# Charge remaining when the pressure plateau ends

**Problem.** A rigid cylinder of volume $V$ = 0.04 m³ holds a liquefied gas at mean density $\rho_{\rm fill}$ = 600 kg/m³. Gas is withdrawn at a constant 15 °C ($T$ = 288.15 K). The contents are pure and in equilibrium, without gravity or interface energy. Nitrous oxide is represented by a lattice fluid of molecular mass $m$ = 44 amu, with assumed critical temperature $T_c$ = 310 K and assumed critical density $\rho_c$ = 450 kg/m³. All numerical results belong to this model. Find the remaining mass fraction $w$ at which the pressure starts to fall.

**1. Model.** Each cell of volume $v_0$ has two states, empty or occupied. With occupied fraction $x$, Boltzmann constant $k$ and a mean-field attraction, the free energy per cell is

$$f=kT\,[x\ln x+(1-x)\ln(1-x)]-2kT_c\,x^2 .$$

The chemical potential is $\mu=f'$, and the pressure follows from $Pv_0=x\mu-f$:

$$Pv_0=-kT\ln(1-x)-2kT_c\,x^2. \tag{1}$$

The curvature $f''=kT/[x(1-x)]-4kT_c$ first vanishes on cooling at $T_c$ and $x=1/2$. Hence $\rho=2\rho_c x$ and $v_0=m/(2\rho_c)$.

**2. Coexistence.** Below $T_c$, the function $f+2kT_c\,x$ is a double well symmetric about $x=1/2$. Its minima, $x_{l,v}=(1\pm s)/2$ for liquid and vapour, share a tangent and therefore have equal $\mu$ and $P$. Setting its derivative to zero gives the solution in closed parametric form:

$$\frac{T}{T_c}=\frac{s}{\operatorname{artanh}s},\qquad \rho_{l,v}=\rho_c(1\pm s),$$

$$P_{\rm sat}=\frac{k}{v_0}\left[-T\ln\frac{1+s}{2}-\frac{T_c}{2}(1-s)^2\right].$$

Here $s$ = 0.447, $\rho_v$ = 249 kg/m³, $\rho_l$ = 651 kg/m³ and $P_{\rm sat}$ = 7.80 MPa. Since $\rho_v<\rho_{\rm fill}<\rho_l$, the full cylinder contains both phases.

**3. Plateau.** Between the two minima, a mixture of these phases has the lowest free energy, so $P=P_{\rm sat}$. Mass balance fixes the liquid volume fraction $\phi$:

$$w\rho_{\rm fill}=\phi\rho_l+(1-\phi)\rho_v. \tag{2}$$

The liquid is gone at $\phi=0$, that is, at

$$\boxed{w^*=\frac{\rho_v}{\rho_{\rm fill}}=\frac{\rho_c(1-s)}{\rho_{\rm fill}}}$$

Thus $w^*$ = 0.415: of the initial 24 kg, 9.96 kg remains as vapour.

**4. Below the plateau.** Equation (1) now applies with $x=w\rho_{\rm fill}/(2\rho_c)$. For $x\le x_v$,

$$4x(1-x)\le 1-s^2<\frac{s}{\operatorname{artanh}s}=\frac{T}{T_c},$$

so $v_0\,dP/dx=xf''>0$. The pressure falls with the content, though not in proportion to it:

| $w$ | $\phi$ | $P$ (MPa) |
|---|---|---|
| 1 | 0.873 | 7.80 |
| $w^*$ | 0 | 7.80 |
| $w^*/2$ | 0 | 5.28 |
| $w^*/4$ | 0 | 3.01 |

Using the ideal-gas density $mP_{\rm sat}/(kT)$ in place of $\rho_v$ would give 0.239 for $w^*$, too small by the compressibility factor $Z=mP_{\rm sat}/(\rho_v kT)$ = 0.575.

**5. Comparison with the general statement.** For any pure fluid with liquid–vapour coexistence, equality of $\mu$ and $P$ fixes $\rho_v$, $\rho_l$ and $P_{\rm sat}$ as functions of $T$. Equation (2) uses no equation of state. Therefore, if $\rho_v<\rho_{\rm fill}\le\rho_l$, the pressure stays at $P_{\rm sat}$ until $w=\rho_v(T)/\rho_{\rm fill}$, where $\rho_v$ is that fluid's actual saturated-vapour density. The lattice model realises this with $\rho_v=\rho_c(1-s)$.

In the model, warming lowers $s$ and raises $w^*$. The filling condition holds up to 298.2 K, where $s=\rho_{\rm fill}/\rho_c-1$. Between this temperature and $T_c$, the cylinder starts full of compressed liquid and the plateau spans $\rho_v/\rho_{\rm fill}\le w\le\rho_l/\rho_{\rm fill}$. As $T\to T_c$, $s\to0$ and the plateau shrinks to the point $w=\rho_c/\rho_{\rm fill}$ = 0.750.

The pressure stays flat as the cylinder empties from $w=1$, turns a corner at $w^*$, where the last liquid disappears, and then falls to zero along Eq. (1). The curves show $P$ against $w$ for $\rho_{\rm fill}$ = 600 kg/m³ at 5, 15 and 25 °C, with $w^*$ = 0.415 marked for 15 °C. The warmer the cylinder, the higher the plateau and the more of the charge remains when it ends.

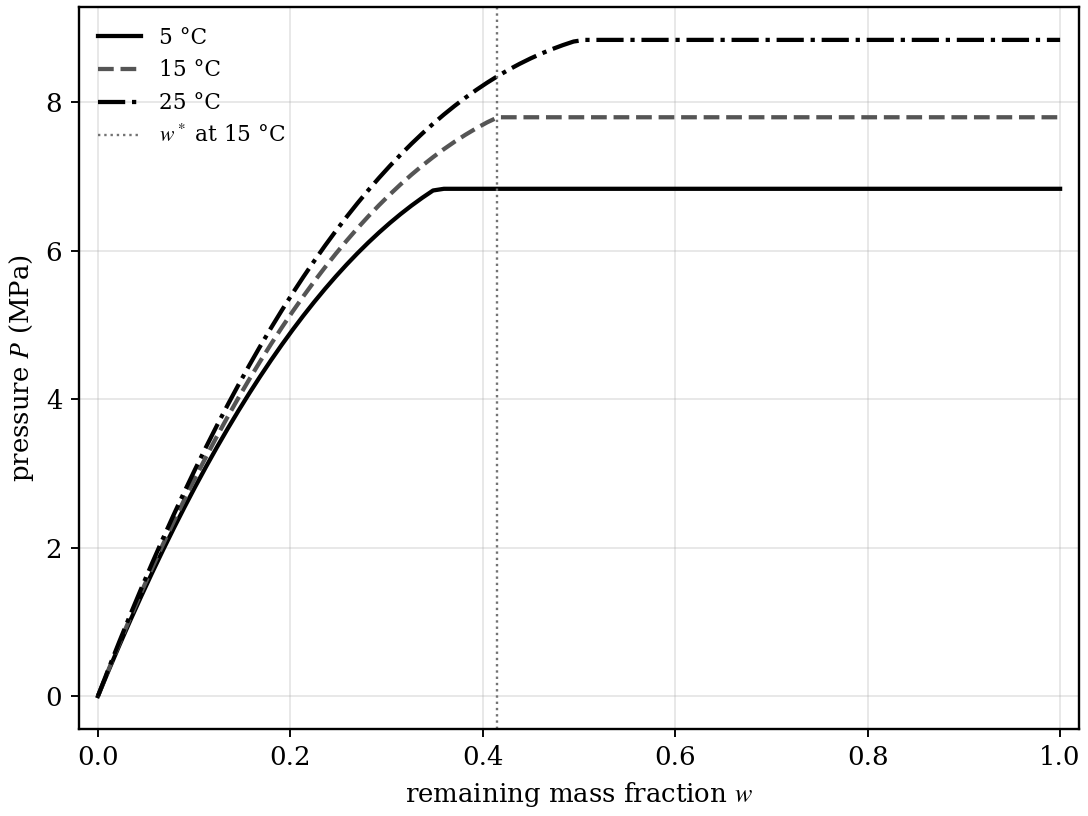

